\section{Two-body operators and antisymmetrised integrals}

A pair interaction between identical fermions can be written with bare two-electron integrals or with antisymmetrised ones. This section derives both forms, then works them out for two electrons in the configuration 1s2s, where they give a singlet--triplet splitting of twice the exchange integral.

\subsection{The general statement}

Let $\{\varphi_p\}$ be an orthonormal basis of spin orbitals, with fermion operators obeying $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$. The interaction is $V=\sum_{i<j}v(i,j)$ with $v(i,j)=v(j,i)$. The integrals are ordered by electron,
\begin{equation}
\langle pq|rs\rangle=\int\!\!\int \varphi_p^*(1)\varphi_q^*(2)\,v(1,2)\,\varphi_r(1)\varphi_s(2)\,d1\,d2 ,
\end{equation}
where $d1$ and $d2$ include the spin sums. Thus $p$ and $r$ belong to electron 1, and $q$ and $s$ to electron 2.

Inserting the basis on both sides of $v$ gives
\begin{equation}
V=\frac12\sum_{i\neq j}v(i,j)
=\frac12\sum_{pqrs}\langle pq|rs\rangle\sum_{i\neq j}\bigl(|p\rangle\langle r|\bigr)_i\bigl(|q\rangle\langle s|\bigr)_j .
\end{equation}
The one-body operator $\sum_i(|p\rangle\langle r|)_i$ replaces $\varphi_r$ by $\varphi_p$ in a determinant and gives zero if $\varphi_r$ is absent. It is therefore $a_p^\dagger a_r$. The sum over $i\neq j$ is the full double sum minus its diagonal part, and the diagonal part contains $|p\rangle\langle r|q\rangle\langle s|=\delta_{rq}|p\rangle\langle s|$. Hence
\begin{equation}
\sum_{i\neq j}\bigl(|p\rangle\langle r|\bigr)_i\bigl(|q\rangle\langle s|\bigr)_j
=a_p^\dagger a_r a_q^\dagger a_s-\delta_{rq}a_p^\dagger a_s
=a_p^\dagger a_q^\dagger a_s a_r .
\end{equation}
The last step uses $a_ra_q^\dagger=\delta_{rq}-a_q^\dagger a_r$ and $a_ra_s=-a_sa_r$. The result is
\begin{equation}
V=\frac12\sum_{pqrs}\langle pq|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .
\label{eq:half}
\end{equation}
The annihilators stand in the order $s,r$, opposite to the order in the integral.

Exchanging the names $r$ and $s$ in Eq.~(\ref{eq:half}) and restoring the operator order with one anticommutation gives the same operator with $-\langle pq|sr\rangle$ in place of $\langle pq|rs\rangle$. The mean of the two expressions is
\begin{equation}
V=\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r,
\qquad
\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .
\label{eq:quarter}
\end{equation}

Now take the expectation value in one normalised determinant $\Phi$. A nonzero contribution requires that the two removed spin orbitals are occupied and that the same two are put back. For occupied $i,j,k,l$,
\begin{equation}
\langle\Phi|a_i^\dagger a_j^\dagger a_l a_k|\Phi\rangle
=\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk},
\end{equation}
so that Eq.~(\ref{eq:half}) gives
\begin{equation}
\langle V\rangle_\Phi=\frac12\sum_{ij}^{\rm occ}\langle ij\|ij\rangle
=\sum_{i<j}^{\rm occ}\bigl(J_{ij}-\delta_{\sigma_i\sigma_j}K_{ij}\bigr).
\label{eq:det}
\end{equation}
The second form holds for a spin-independent $v$ and spin orbitals that are products of a spatial orbital and a spin $\sigma_i$. Here $J_{ij}$ and $K_{ij}$ are the spatial integrals $\langle ij|ij\rangle$ and $\langle ij|ji\rangle$. The factor $\delta_{\sigma_i\sigma_j}$ arises because in $\langle ij|ji\rangle$ each electron carries spin $\sigma_i$ on one side of $v$ and $\sigma_j$ on the other.

\subsection{Two electrons in two orbitals}

The model has two orthonormal real spatial orbitals, $\phi_1$ and $\phi_2$, each holding one electron in the configuration 1s2s. The labels $1,2$ denote their spin-up versions and $\bar1,\bar2$ their spin-down versions. Two-electron determinants are written
\begin{equation}
\Phi_{pq}=a_p^\dagger a_q^\dagger|0\rangle .
\end{equation}
Applying Eq.~(\ref{eq:half}) to $\Phi_{rs}$ and projecting on $\Phi_{pq}$ gives
\begin{equation}
\langle\Phi_{pq}|V|\Phi_{rs}\rangle=\langle pq\|rs\rangle .
\label{eq:elements}
\end{equation}
For two electrons the antisymmetrised integrals are thus the matrix elements of $V$ between determinants.

The configuration 1s2s contains four determinants: $\Phi_{12}$, $\Phi_{1\bar2}$, $\Phi_{\bar12}$ and $\Phi_{\bar1\bar2}$. With $J=\langle12|12\rangle$ and $K=\langle12|21\rangle$, the nonzero elements are
\begin{align}
\langle12\|12\rangle&=\langle\bar1\bar2\|\bar1\bar2\rangle=J-K,\\
\langle1\bar2\|1\bar2\rangle&=\langle\bar12\|\bar12\rangle=J,\\
\langle1\bar2\|\bar12\rangle&=-\langle1\bar2|2\bar1\rangle=-K .
\end{align}
In the third line the direct term vanishes by spin, and the exchanged term survives with its minus sign. In operator form, the interaction projected on this configuration is
\begin{equation}
V_{12}=J\,n_1n_2+K\sum_{\sigma\sigma'}
a_{1\sigma}^\dagger a_{2\sigma'}^\dagger a_{1\sigma'}a_{2\sigma},
\qquad n_p=\sum_\sigma a_{p\sigma}^\dagger a_{p\sigma}.
\label{eq:V12}
\end{equation}
The factor $\frac12$ of Eq.~(\ref{eq:half}) has been cancelled by the two equal terms that differ in the names of the electrons.

The parallel-spin determinants are eigenstates with eigenvalue $J-K$. The other two form the block
\begin{equation}
\begin{pmatrix}J&-K\\-K&J\end{pmatrix},
\end{equation}
whose eigenvectors and eigenvalues are
\begin{align}
\Phi_T&=\frac{\Phi_{1\bar2}+\Phi_{\bar12}}{\sqrt2}, & V_T&=J-K,\\
\Phi_S&=\frac{\Phi_{1\bar2}-\Phi_{\bar12}}{\sqrt2}, & V_S&=J+K .
\end{align}
The spin-lowering operator $S_-=\sum_p a_{p\downarrow}^\dagger a_{p\uparrow}$ turns $\Phi_{12}$ into $\sqrt2\,\Phi_T$, so $\Phi_T$ completes the triplet. Both $S_-$ and $S_+$ annihilate $\Phi_S$, which is the singlet. Since the one-electron energy is common to all four states,
\begin{equation}
\tfrac12\,(E_S-E_T)=K .
\label{eq:splitting}
\end{equation}

\subsection{The integrals for nuclear charge $Z$}

For Li$^+$ take $Z=3$, a fixed point nucleus and the nonrelativistic Coulomb Hamiltonian. In Hartree atomic units $v=1/r_{12}$, and energies are in units of $E_{\rm h}$. The model assumes hydrogenic orbitals of the bare charge $Z$. They are eigenfunctions of the one-electron Hamiltonian with energies $\varepsilon_1=-Z^2/2$ and $\varepsilon_2=-Z^2/8$. The numbers below belong to this orbital model.

With $x=Zr$, the products of radial functions, including the volume factor, are
\begin{align}
\rho_{11}&=4x^2e^{-2x},\\
\rho_{22}&=\tfrac12x^2\bigl(1-\tfrac x2\bigr)^2e^{-x},\\
\rho_{12}&=\sqrt2\,x^2\bigl(1-\tfrac x2\bigr)e^{-3x/2}.
\end{align}
Their integrals from $0$ to $x$ are
\begin{align}
Q_{11}&=1-e^{-2x}(1+2x+2x^2),\\
Q_{22}&=1-e^{-x}\bigl(1+x+\tfrac12x^2+\tfrac18x^4\bigr),\\
Q_{12}&=\tfrac{\sqrt2}{3}x^3e^{-3x/2}.
\end{align}
All products are spherically symmetric, so the angular average replaces $1/r_{12}$ by the inverse of the larger radius. Splitting the double integral according to which radius is larger gives
\begin{equation}
I[\rho,\rho']=Z\int_0^\infty\frac{\rho\,Q'+\rho'Q}{x}\,dx ,
\label{eq:I}
\end{equation}
where $Q$ and $Q'$ are the integrals of $\rho$ and $\rho'$ from $0$ to $x$.

The Coulomb integral pairs $\rho_{11}$ with $\rho_{22}$. The two terms of Eq.~(\ref{eq:I}) contribute
\begin{equation}
J=Z\left(\frac{7}{3^5}+\frac{44}{3^5}\right)=\frac{17}{3^4}\,Z .
\end{equation}
The exchange integral pairs $\rho_{12}$ with itself. Its integrand is $(Q_{12}^2)^{\prime}/x$, where the prime here denotes $d/dx$. Integration by parts, with vanishing boundary terms, gives
\begin{equation}
K=Z\int_0^\infty\frac{Q_{12}^2}{x^2}\,dx
=\frac{2Z}{9}\int_0^\infty x^4e^{-3x}\,dx
=\frac{2^4}{3^6}\,Z .
\label{eq:K}
\end{equation}
The integrand is nonnegative, so $K>0$ and the triplet lies below the singlet. The energies are
\begin{equation}
E_{S,T}=-\frac58Z^2+\left(\frac{17}{3^4}\pm\frac{2^4}{3^6}\right)Z ,
\end{equation}
with the upper sign for the singlet.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity at $Z=3$ & in $E_{\rm h}$ & in eV\\
\hline
$J$ & 0.6296 & 17.13\\
$K$ & 0.06584 & 1.792\\
$E_T$ & $-5.0612$ & $-137.72$\\
$E_S$ & $-4.9295$ & $-134.14$\\
$E_S-E_T$ & 0.1317 & 3.583\\
\hline
\end{tabular}
\end{center}

\subsection{Comparison with the general statement}

Equation~(\ref{eq:det}) assigns $J-K$ to each parallel-spin determinant and $J$ to each antiparallel one. The model reproduces both values as diagonal elements. For parallel spins the determinant is an eigenstate, so its expectation value is a level. For antiparallel spins it is an equal-weight superposition of singlet and triplet, and its expectation value is their mean:
\begin{equation}
\langle V\rangle_{1\bar2}=\frac{(J+K)+(J-K)}2=J .
\end{equation}
The difference between the two kinds of determinant is therefore $K$, half the splitting of the spin eigenstates. The missing half comes from the off-diagonal element $\langle1\bar2\|\bar12\rangle=-K$, which Eq.~(\ref{eq:quarter}) contains and the expectation value of one determinant does not. The trace provides a further check. Determinants and spin eigenstates both give
\begin{equation}
2(J-K)+2J=3(J-K)+(J+K) .
\end{equation}

First quantisation gives the same levels. The triplet has the spatial function $[\phi_1(1)\phi_2(2)-\phi_2(1)\phi_1(2)]/\sqrt2$ and the singlet has the corresponding sum. In $\langle v\rangle$ the two direct terms add to $J$, and the two cross terms add to $-K$ or $+K$.

\subsection{All six determinants of the two orbitals}

Equation~(\ref{eq:splitting}) used one configuration. The operator in Eq.~(\ref{eq:quarter}) also connects it to $\Phi_{1\bar1}$ and $\Phi_{2\bar2}$, which are singlets. Two spatial orbitals admit one antisymmetric spatial function, so the triplet energy $E_T$ is unchanged. For the singlets define
\begin{align}
A&=\langle11|12\rangle=I[\rho_{11},\rho_{12}]=\frac{2^{12}\sqrt2}{3^3\,7^4}\,Z,\\
B&=\langle22|12\rangle=I[\rho_{22},\rho_{12}]=\frac{2^9\sqrt2}{3^3\,5^5}\,Z .
\end{align}
Equation~(\ref{eq:elements}) gives $\langle1\bar1\|1\bar2\rangle=A$ and $\langle1\bar1\|\bar12\rangle=-A$. The minus sign in $\Phi_S$ makes these contributions add, giving a coupling $\sqrt2A$. In the same way $\Phi_{2\bar2}$ couples to $\Phi_S$ with $\sqrt2B$. For real orbitals $\langle1\bar1\|2\bar2\rangle=K$. In the order $\Phi_{1\bar1},\Phi_S,\Phi_{2\bar2}$ the Hamiltonian is
\begin{equation}
H_S=\begin{pmatrix}
-Z^2+\frac58Z&\sqrt2A&K\\
\sqrt2A&-\frac58Z^2+J+K&\sqrt2B\\
K&\sqrt2B&-\frac14Z^2+\frac{77}{2^9}Z
\end{pmatrix},
\label{eq:HS}
\end{equation}
where $I[\rho_{11},\rho_{11}]=\frac58Z$ and $I[\rho_{22},\rho_{22}]=\frac{77}{2^9}Z$.

At $Z=3$ the diagonal elements increase from top to bottom. If the off-diagonal elements are scaled continuously to zero, the second-lowest eigenvalue therefore becomes the energy of $\Phi_S$. This identifies it as the 1s2s singlet. It lies 5.295 eV above the triplet, compared with 3.583 eV from the single configuration. The coupling thus enlarges the splitting in this two-orbital space.

The dependence on $Z$ shows how the two results are related. One-electron energy differences grow as $Z^2$, while all interaction integrals grow as $Z$. Adjacent diagonal elements of Eq.~(\ref{eq:HS}) differ by $\frac38Z^2$ to leading order, and second-order perturbation theory gives
\begin{equation}
E_S-E_T=2\left[K+\frac83\,\frac{A^2-B^2}{Z^2}\right]+O(Z^{-1}) .
\end{equation}
The second term in the bracket is independent of $Z$, because $A$ and $B$ are proportional to $Z$. Within the two-orbital space, twice the exchange integral is therefore the leading term of the splitting at large nuclear charge. At any $Z$ it is the splitting of the Hamiltonian projected on the 1s2s configuration.

The nuclear charge $Z$ runs along the horizontal axis, and the splitting $E_S-E_T$ is plotted in units of twice the exchange integral, with hydrogenic orbitals of the bare charge throughout. The result from all six determinants and the second-order result both approach the single-configuration value from above as $Z$ grows. At small $Z$ the second-order result lies visibly below the full one.

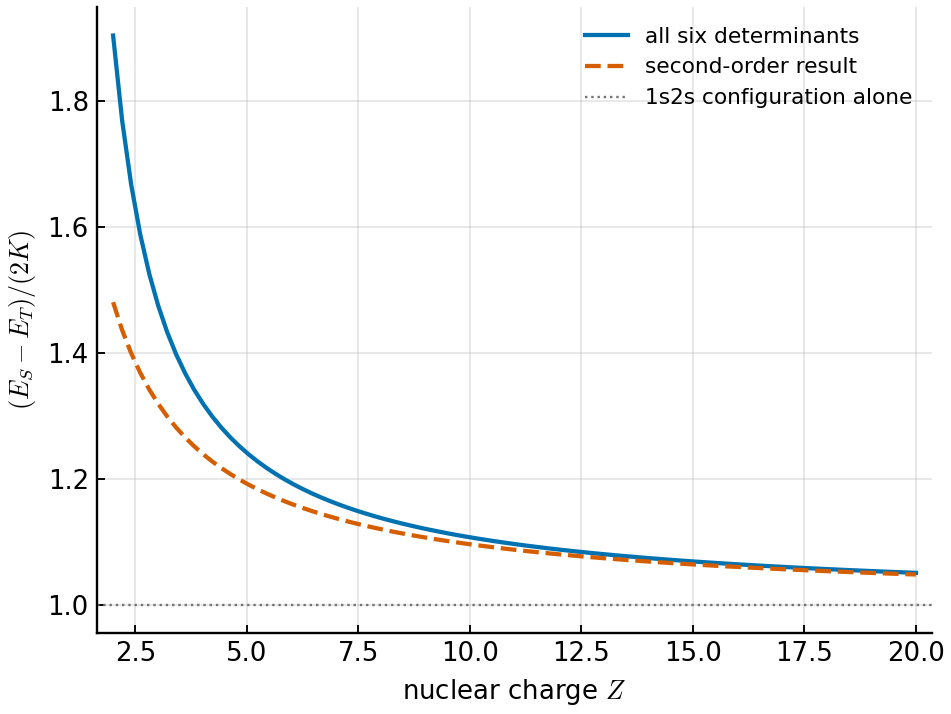

